# Saturation efficiency of rising carrier bubbles

## Statement

A carrier gas rises as spherical bubbles of constant diameter $d$ and constant speed $u$ through a pure volatile liquid of height $h$. The bubbles enter free of vapour. Let $S$ be the vapour concentration in a bubble divided by its saturation value, and let $k$ be the gas-side mass-transfer coefficient. For dilute vapour the saturation on leaving the liquid is

$$
S(h)=1-\exp\left(-\frac{6kh}{du}\right)=1-e^{-h/L},\qquad L=\frac{du}{6k}.
$$

The shortfall is $\varepsilon=1-S(h)$. The liquid height that gives a prescribed shortfall, $0<\varepsilon<1$, is

$$
h_\varepsilon=L\ln\frac1\varepsilon=\frac{du}{6k}\,\ln\frac1\varepsilon .
$$

If the gas inside the bubble is at rest relative to the bubble and vapour spreads in it by diffusion with coefficient $D$, then the constant value

$$
k_\infty=\frac{2\pi^2D}{3d}
$$

makes the first formula an upper bound on the shortfall, and $h_\varepsilon$ a sufficient height.

## Premises and conventions

1. **Motion.** The bubbles are identical spheres that neither merge nor split. The liquid is at rest, and $z$ is the height above the point of entry, so a bubble is at $z=ut$ at time $t$ after entry.
2. **Carrier.** The carrier neither dissolves nor reacts. The amount $n_c$ of carrier in a bubble is fixed.
3. **Equilibrium at the wall.** The liquid is pure, and liquid and gas share one constant temperature $T$. The gas touching the liquid has the vapour pressure $p_s(T)$ as its partial pressure of vapour. The effect of curvature on $p_s$ is neglected.
4. **Gas law.** The gas is ideal and its total pressure $P$ is constant during the rise. Its total molar concentration is $C=P/(RT)$.
5. **Transfer law.** The molar flux of vapour from the wall into the bubble is $N=k(c_s-c)$, where $c$ is the mean vapour concentration in the bubble and $c_s=p_s/(RT)$. The coefficient $k$ is constant and has the dimension of a speed.
6. **Dilution.** The saturated mole fraction $y_s=p_s/P$ is small, and the result is taken to leading order in $y_s$.
7. **Ends.** At $z=0$ the bubble holds no vapour. Transfer during bubble formation and in the space above the liquid is left out.

The mole fraction of vapour in the bubble is $y=c/C$. Since $c_s=Cy_s$, the saturation is $S=c/c_s=y/y_s$.

## Proof

### Step 1: the vapour balance of one bubble

The bubble holds $n_c$ moles of carrier at carrier mole fraction $1-y$. Its vapour content $n_v$ and volume $V$ are therefore

$$
n_v=n_c\,\frac{y}{1-y},\qquad V=\frac{n_c}{C(1-y)} .
$$

At entry $y=0$, and the volume is $V_0=n_c/C=\pi d^3/6$. The volume grows by the factor $1/(1-y)$, so the surface area, which scales as $V^{2/3}$, is

$$
A=\pi d^2(1-y)^{-2/3}.
$$

In this step $d$ is the diameter at entry. Vapour enters through the wall alone, so conservation of vapour reads

$$
\frac{dn_v}{dt}=kA(c_s-c).
$$

Insert $y=y_sS$. Because the derivative of $y/(1-y)$ with respect to $y$ is $1/(1-y)^2$, the balance becomes

$$
\frac{n_c\,y_s}{(1-y_sS)^2}\,\frac{dS}{dt}
=k\,\pi d^2(1-y_sS)^{-2/3}\,C\,y_s(1-S).
$$

Divide by $n_cy_s=C(\pi d^3/6)\,y_s$ and multiply by $(1-y_sS)^2$:

$$
\frac{dS}{dt}=\frac{6k}{d}\,(1-S)\,(1-y_sS)^{4/3}.
$$

The factor 6 is the surface-to-volume ratio of a sphere multiplied by its diameter: $\pi d^2/(\pi d^3/6)=6/d$.

### Step 2: the dilute limit

Since $0\le S\le1$, the last factor lies between $(1-y_s)^{4/3}$ and 1, and it tends to 1 as $y_s\to0$. To leading order the volume and the diameter are constant, and

$$
\frac{dS}{dt}=\frac{6k}{d}\,(1-S).
$$

### Step 3: from time to height

With $z=ut$ and constant $u$, the chain rule gives $dS/dt=u\,dS/dz$. Hence

$$
\frac{dS}{dz}=\frac{6k}{du}\,(1-S)=\frac{1-S}{L}.
$$

The length $L$ is the height over which the shortfall drops by the factor $e$, the base of natural logarithms.

### Step 4: integration

Separate the variables and integrate from the entry, where $S=0$, to the liquid surface:

$$
\int_0^{S(h)}\frac{dS}{1-S}=\int_0^h\frac{dz}{L}
\quad\Longrightarrow\quad
-\ln\bigl[1-S(h)\bigr]=\frac hL .
$$

Taking the exponential gives $1-S(h)=e^{-h/L}$, which is the first formula of the statement. The bubbles are identical, so the mixed gas leaving the liquid has the same saturation as each bubble.

### Step 5: the required height

The shortfall $e^{-h/L}$ falls strictly from 1 towards 0 as $h$ grows. Each $\varepsilon$ between 0 and 1 therefore belongs to one height. Setting $e^{-h/L}=\varepsilon$ and taking the logarithm gives $h_\varepsilon=L\ln(1/\varepsilon)$. This completes the proof of the first two formulas. $\blacksquare$

## The coefficient for a bubble with gas at rest inside

The transfer coefficient can be derived when diffusion is the sole transport inside the bubble. Let $a=d/2$, let $r$ be the distance from the centre, and let $c(r,t)$ be the local concentration. To leading order in $y_s$ the radius is constant and

$$
\frac{\partial c}{\partial t}=\frac{D}{r^2}\frac{\partial}{\partial r}\left(r^2\frac{\partial c}{\partial r}\right),
\qquad c(a,t)=c_s,\qquad c(r,0)=0 .
$$

**Reduction to one dimension.** Put $w=r(c_s-c)$. Then

$$
\frac{\partial w}{\partial t}=D\frac{\partial^2w}{\partial r^2},\qquad w(0,t)=w(a,t)=0,\qquad w(r,0)=c_sr .
$$

The condition at $r=0$ holds because $c$ is finite there.

**Sine series.** The functions $\sin(n\pi r/a)$, $n=1,2,\dots$, satisfy both boundary conditions, and each decays at the rate $n^2\pi^2D/a^2$. Integration by parts gives

$$
I_n=\int_0^a r\sin\frac{n\pi r}{a}\,dr=\frac{(-1)^{n+1}a^2}{n\pi}.
$$

The Fourier coefficient of the initial profile is $b_n=(2c_s/a)I_n$, so

$$
w(r,t)=\sum_{n=1}^{\infty}b_n\sin\frac{n\pi r}{a}\;e^{-n^2\pi^2Dt/a^2}.
$$

**Mean shortfall.** Averaging $(c_s-c)/c_s=w/(c_sr)$ over the sphere with weight $3r^2/a^3$ brings in $I_n$ once more:

$$
\bar\varepsilon(t)=\frac{3}{a^3c_s}\sum_{n=1}^{\infty}b_nI_n\,e^{-n^2\pi^2Dt/a^2}
=\frac{6}{\pi^2}\sum_{n=1}^{\infty}\frac{e^{-n^2\tau}}{n^2},
\qquad \tau=\frac{4\pi^2Dt}{d^2}.
$$

At $t=0$ the sum is $\pi^2/6$, so $\bar\varepsilon(0)=1$, as the vapour-free entry requires.

**Effective coefficient.** The balance of Step 2 defines an instantaneous coefficient through $d\bar\varepsilon/dt=-(6k/d)\bar\varepsilon$. For $t>0$ the series may be differentiated term by term, which gives

$$
k(t)=k_\infty\,\frac{\sum_n e^{-n^2\tau}}{\sum_n n^{-2}e^{-n^2\tau}},
\qquad k_\infty=\frac d6\cdot\frac{4\pi^2D}{d^2}=\frac{2\pi^2D}{3d}.
$$

Each term of the numerator is at least as large as the matching term of the denominator, so $k(t)\ge k_\infty$. As $\tau\to\infty$ the terms with $n=1$ dominate both sums, and $k(t)\to k_\infty$.

**Two-sided bound.** For $n\ge1$ one has $e^{-n^2\tau}\le e^{-\tau}$, and the weights $6/(\pi^2n^2)$ add up to 1. Keeping the first term of the series gives a lower bound, because all terms are positive. Therefore

$$
\frac{6}{\pi^2}\,e^{-\tau}\le\bar\varepsilon\le e^{-\tau}.
$$

With $t=h/u$ and $k=k_\infty$ one finds $\tau=h/L$, where

$$
L=\frac{du}{6k_\infty}=\frac{d^2u}{4\pi^2D}.
$$

The upper bound is the exponential law of the statement. The height at which the diffusion series reaches the shortfall $\varepsilon$ lies between $L\ln[6/(\pi^2\varepsilon)]$ and $L\ln(1/\varepsilon)$. Using constant $k_\infty$ thus overestimates the height by at most $L\ln(\pi^2/6)$.

## Consequences

**Bubble size.** At fixed $k$ and $u$, the required height is proportional to $d$. With $k=k_\infty$ and fixed $D$ and $u$, it is proportional to $d^2$: halving the diameter then divides the height by four.

**Partly loaded carrier.** If the bubble enters with saturation $S_0<1$, the integral in Step 4 starts at $S_0$ and gives

$$
1-S(h)=(1-S_0)\,e^{-h/L}.
$$

Two liquid columns in series, with the same $L$, $T$ and $P$, therefore act as one column whose height is the sum of the two.

**Delivered precursor.** Each mole of carrier takes along $y/(1-y)$ moles of vapour, with $y=(1-\varepsilon)y_s$. For saturated gas the value is $y_s/(1-y_s)$. The relative deficit of the delivered molar flow at a given carrier flow is

$$
\delta=1-\frac{(1-\varepsilon)(1-y_s)}{1-(1-\varepsilon)y_s}
=\frac{\varepsilon}{1-(1-\varepsilon)y_s}.
$$

To leading order in $y_s$ this equals $\varepsilon$.

**Effect of volume growth.** Keep the factor $(1-y_sS)^{4/3}$ of Step 1, with $k$, $u$ and the transfer law unchanged. The height for shortfall $\varepsilon$ is then

$$
h'_\varepsilon=L\int_0^{1-\varepsilon}\frac{dS}{(1-S)(1-y_sS)^{4/3}},
\qquad
1\le\frac{h'_\varepsilon}{h_\varepsilon}\le(1-y_s)^{-4/3}.
$$

The bounds follow because the added factor in the integrand lies between 1 and $(1-y_s)^{-4/3}$.

## Numerical illustration: a model triethylgallium bubbler with nitrogen carrier

The model treats triethylgallium as the pure liquid and nitrogen as the insoluble, unreactive carrier. The gas inside each bubble is taken to be at rest relative to the bubble, so that $k=k_\infty$. The entries marked "assumed" are parameters of the model, and the results are the model's.

| Quantity | Value | Status |
|---|---|---|
| Total pressure $P$ above the liquid | 100 kPa | given |
| Liquid height $h$ | 80 mm | given |
| Permitted shortfall $\varepsilon$ | 0.01 | given |
| Gravitational acceleration $g$ | 9.81 m/s² | given |
| Vapour pressure $p_s$ | 0.7 kPa | assumed |
| Diffusion coefficient $D$ of the vapour in the carrier | 0.07 cm²/s | assumed |
| Bubble diameter $d$ | 4 mm | assumed |
| Rise speed $u$ | 0.2 m/s | assumed |
| Liquid density $\rho$ | 1000 kg/m³ | assumed |

**Transfer coefficient and length.** The diffusion formula gives $k_\infty=2\pi^2D/(3d)=$ 11.5 mm/s. The saturation length is $L=du/(6k_\infty)=$ 11.6 mm.

**Saturation at the given height.** A bubble spends $h/u=$ 0.400 s in the liquid. The exponential law gives the shortfall $e^{-h/L}=$ 9.99 × 10⁻⁴, hence $S(h)=$ 0.99900. The diffusion series gives the shortfall 6.07 × 10⁻⁴, which lies below the exponential value as the bound requires.

**Height for the permitted shortfall.** The sufficient height is

$h_\varepsilon=L\ln(1/\varepsilon)=$ 53.3 mm.

The lower end of the interval for the diffusion series is $L\ln[6/(\pi^2\varepsilon)]=$ 47.6 mm. As liquid is consumed, the level can fall by $h-h_\varepsilon=$ 26.7 mm before the exponential law reaches the permitted shortfall, provided that $T$, $P$, $d$ and $u$ stay the same.

Liquid height $h$ is varied in the figure, which shows the shortfall from the exponential law and from the diffusion series, with the lower bound of the series, at fixed $d=$ 4 mm, $u=$ 0.2 m/s and $D=$ 0.07 cm²/s. The series starts near the exponential law and soon merges with its lower bound, so it reaches the permitted shortfall at a smaller height than $h_\varepsilon$.

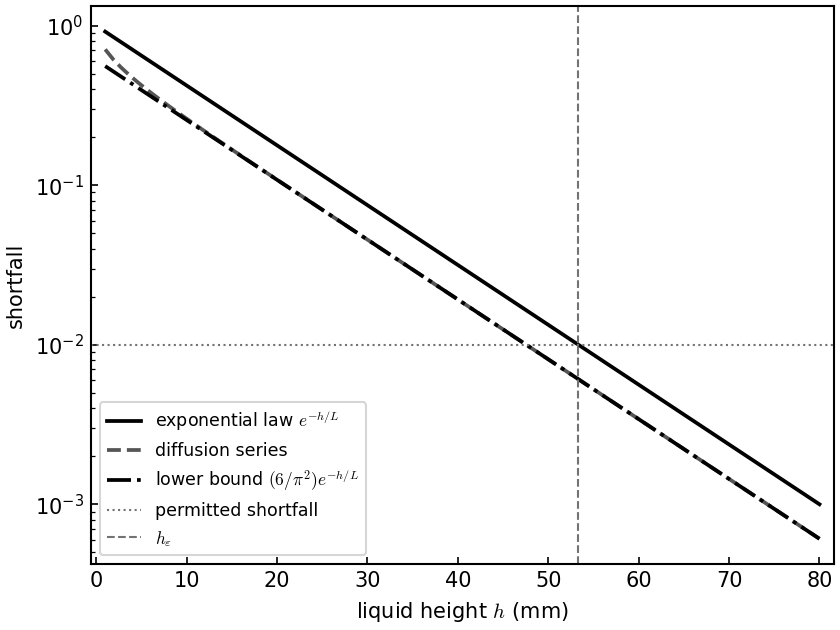

**Delivered precursor.** The saturated mole fraction is $y_s=p_s/P=$ 0.00700. At the full liquid height each mole of carrier takes along 0.00704 moles of triethylgallium. At the level $h_\varepsilon$ the deficit of the delivered flow is $\delta=$ 0.01007.

**Test of the constant diameter.** Two changes enlarge the bubble: the uptake of vapour and the drop in hydrostatic pressure from $P+\rho gh$ to $P$. At constant temperature, and with capillary pressure left out, the gas law gives

$$
\frac{d_{\rm exit}}{d_{\rm entry}}=\left[\frac{P+\rho gh}{P}\cdot\frac{1}{1-S(h)\,y_s}\right]^{1/3}.
$$

For the model bubbler the diameter grows by 0.496 %. The uptake of vapour, by the bound on $h'_\varepsilon/h_\varepsilon$, raises the required height by at most 0.941 % when $k$, $u$ and the transfer law are held fixed.